# Why does buckling let acetylene couple to a dimer's LUMO?

**Question.** Acetylene approaches a surface dimer symmetrically, its C–C axis parallel to the dimer axis. I describe the dimer by one dangling orbital per atom, with hopping $t$ and site energies $+s$ and $-s$. For two equal atoms in a flat dimer, the coupling between the acetylene HOMO and the dimer LUMO vanishes by symmetry. How does it grow when the dimer buckles? And what becomes of the ban if one dimer atom is Si and the other Ge?

## Answer

The squared coupling is

$$M^2=\frac{b^2}{2}\left[1-\frac{t}{\sqrt{t^2+s^2}}\right],$$

where $b$ is the coupling strength between each carbon atom and the dimer atom it faces. It vanishes when the two site energies are equal. A flat dimer of like atoms meets that condition, whereas a flat Si–Ge dimer with unequal site energies does not.

### Premises and sign conventions

1. The dimer atoms A and B carry one real dangling orbital each, $|A\rangle$ and $|B\rangle$. Two electrons share this pair of orbitals. Energies are measured from the mean of the two site energies, so the sites lie at $+s$ and $-s$, where $s$ may have either sign.
2. The phases are chosen so that both orbitals have the same sign on the side facing the molecule. The hopping matrix element is $-t$, with $t>0$.
3. Carbon atom 1 faces A and carbon atom 2 faces B. Their π orbitals $|1\rangle$ and $|2\rangle$ lie in the plane through the four atoms and have equal phases on the side facing the dimer. The matrix element between them is negative.
4. The molecule follows the tilt of the dimer, so that the two facing contacts stay equal: $\langle 1|V|A\rangle=\langle 2|V|B\rangle=-b$, with $b>0$. The couplings $\langle 1|V|B\rangle$ and $\langle 2|V|A\rangle$ are set to zero.
5. The four orbitals are orthonormal, and $t$ and $b$ do not change with the tilt.

Acetylene has a second pair of π orbitals, perpendicular to the plane of the four atoms. They are odd under reflection in that plane. The dangling orbitals are taken as even and $V$ as invariant under this reflection, so the second pair does not couple to the dimer.

### Step 1: the dimer levels

In the basis $(|A\rangle,|B\rangle)$ the dimer Hamiltonian is

$$H=\begin{pmatrix} s & -t\\ -t & -s\end{pmatrix}.$$

Its trace is zero and its determinant is $-(s^2+t^2)$. The eigenvalues are therefore $\pm\Delta$, with $\Delta=\sqrt{s^2+t^2}$. The two electrons fill the level $-\Delta$, which makes $+\Delta$ the LUMO.

Define an angle $\theta$ between $0$ and $\pi/2$ by

$$\cos2\theta=\frac{s}{\Delta},\qquad \sin2\theta=\frac{t}{\Delta}.$$

This is possible for either sign of $s$ because $t>0$ and the squares add up to 1. The normalised eigenvectors are

$$|L\rangle=\cos\theta\,|A\rangle-\sin\theta\,|B\rangle,\qquad |G\rangle=\sin\theta\,|A\rangle+\cos\theta\,|B\rangle,$$

with $L$ for the LUMO and $G$ for the filled level. To verify the LUMO, apply $H$ and read off the two components:

$$s\cos\theta+t\sin\theta=\Delta(\cos2\theta\cos\theta+\sin2\theta\sin\theta)=\Delta\cos\theta,$$

$$-t\cos\theta+s\sin\theta=-\Delta(\sin2\theta\cos\theta-\cos2\theta\sin\theta)=-\Delta\sin\theta.$$

Hence $H|L\rangle=\Delta|L\rangle$. The vector $|G\rangle$ is orthogonal to $|L\rangle$, so it belongs to the other eigenvalue, $-\Delta$.

### Step 2: the acetylene HOMO

The two carbon orbitals have equal energies and a negative mutual matrix element. Their lower, filled combination is

$$|\pi\rangle=\frac{|1\rangle+|2\rangle}{\sqrt2},$$

and the empty one is $|\pi^*\rangle=(|1\rangle-|2\rangle)/\sqrt2$. The in-plane $|\pi\rangle$ is the member of the HOMO pair that can couple to the dimer.

### Step 3: the coupling

Insert the two states and keep the two facing contacts:

$$M=\langle\pi|V|L\rangle=\frac{1}{\sqrt2}\left[(-b)\cos\theta+(-b)(-\sin\theta)\right]=-\frac{b}{\sqrt2}(\cos\theta-\sin\theta).$$

The two contacts contribute with opposite signs, because the LUMO changes sign from A to B while the HOMO does not change sign from 1 to 2. Squaring gives

$$M^2=\frac{b^2}{2}(1-2\sin\theta\cos\theta)=\frac{b^2}{2}(1-\sin2\theta)=\frac{b^2}{2}\left[1-\frac{t}{\sqrt{t^2+s^2}}\right].$$

This is the stated result.

The opposite direction of electron transfer, from the filled dimer level to $|\pi^*\rangle$, has the matrix element

$$\langle\pi^*|V|G\rangle=-\frac{b}{\sqrt2}(\sin\theta-\cos\theta).$$

Its square is the same $M^2$, so buckling opens both channels equally.

### Step 4: where the ban comes from

Let $P$ exchange A with B and, at the same time, 1 with 2. The coupling $V$ is unchanged by $P$, because the two contacts are equal. For the dimer,

$$HP-PH=2s\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

At $s=0$ the exchange is a symmetry of the dimer. Then $\theta=\pi/4$, the LUMO is odd, the acetylene HOMO is even, and

$$\langle\pi|V|L\rangle=\langle P\pi|V|PL\rangle=-\langle\pi|V|L\rangle=0.$$

At $s\neq0$ the commutator no longer vanishes. The LUMO is then a mixture of odd and even parts, and the even part couples to $|\pi\rangle$.

For $|s|\ll t$, expanding the square root gives

$$M^2\simeq\frac{b^2s^2}{4t^2}.$$

First-order perturbation theory explains the factor 4. The term $\pm s$ connects the odd and even dimer states with matrix element $s$, and their levels are $2t$ apart. The even state therefore enters the LUMO with amplitude $s/2t$, and it couples to $|\pi\rangle$ with strength $b$.

For all $s$,

$$\frac{d(M^2)}{ds}=\frac{b^2\,t\,s}{2(t^2+s^2)^{3/2}},$$

so $M^2$ rises steadily with $|s|$. Its limit for $|s|\gg t$ is $b^2/2$: the LUMO then sits on one atom, and no second contact is left to cancel the first.

### Step 5: the mixed Si–Ge dimer

Let A be Si and B be Ge. Split the half-difference of the site energies into two parts,

$$s=s_c+w.$$

Here $s_c$ is the value in the flat dimer, due to composition, and $w$ is the change due to buckling. As a further premise of the model, $w$ changes sign when the tilt is reversed. Three consequences follow.

- **Flat dimer:** $w=0$ leaves $s=s_c$. If $s_c\neq0$, the ban is already lifted without buckling.
- **Buckled dimer:** since $(s_c+w)^2-s_c^2=w(w+2s_c)$, buckling strengthens the coupling when $w(w+2s_c)>0$ and weakens it when this product is negative.
- **Restored ban:** at $w=-s_c$ the site energies are equal and $M=0$, although the dimer is tilted.

### Numerical illustration

Take a model Si–Ge dimer with assumed parameters: hopping $t$ = 0.4 eV, contact coupling $b$ = 1.0 eV, composition term $s_c$ = 0.1 eV (Si site above Ge site), and a buckling term of magnitude 0.3 eV. Inserting $s=s_c+w$ into the formula for $M^2$ gives:

| Geometry | $s$ (eV) | $M^2$ (eV²) | Fraction of the limit $b^2/2$ |
|---|---|---|---|
| Flat | 0.1 | 0.0149 | 0.0299 |
| Tilt that raises the Si site | 0.400 | 0.146 | 0.293 |
| Tilt that lowers the Si site | −0.200 | 0.0528 | 0.106 |

Both tilts strengthen the coupling relative to the flat dimer. The tilt that adds to the composition term gives a squared coupling 2.77 times that of the opposite tilt. For this model dimer, the direction of buckling therefore matters as well as its magnitude.

Step 5 is illustrated by plotting the squared coupling, as a fraction of its limit $b^2/2$, against the buckling term $w$, with $t$ = 0.4 eV held fixed, for the model Si–Ge dimer ($s_c$ = 0.1 eV) and for a dimer of like atoms ($s_c=0$). The composition term shifts the whole curve sideways: the zero moves from the flat dimer to $w=-s_c$, and opposite tilts of equal magnitude no longer give equal couplings.

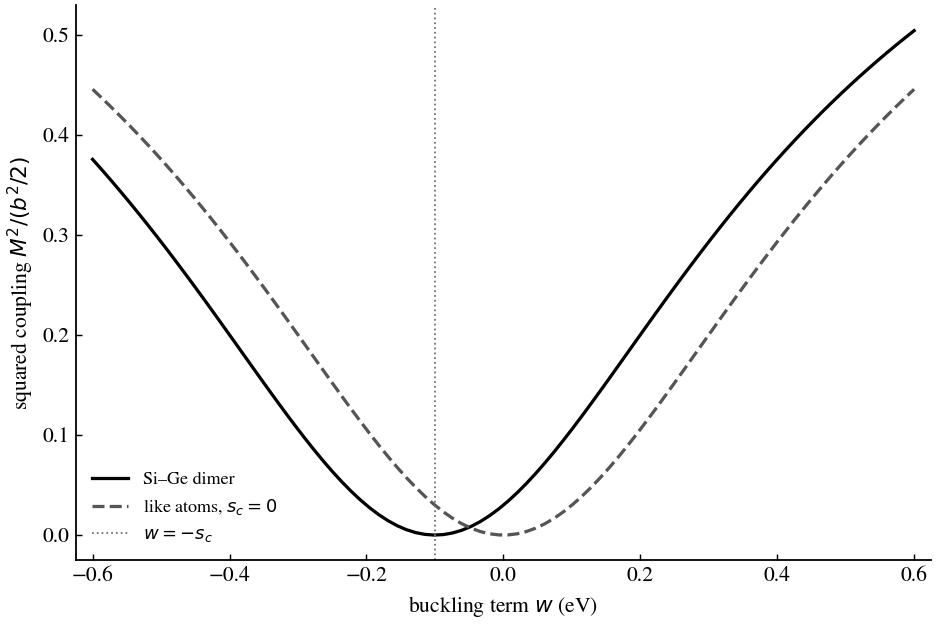

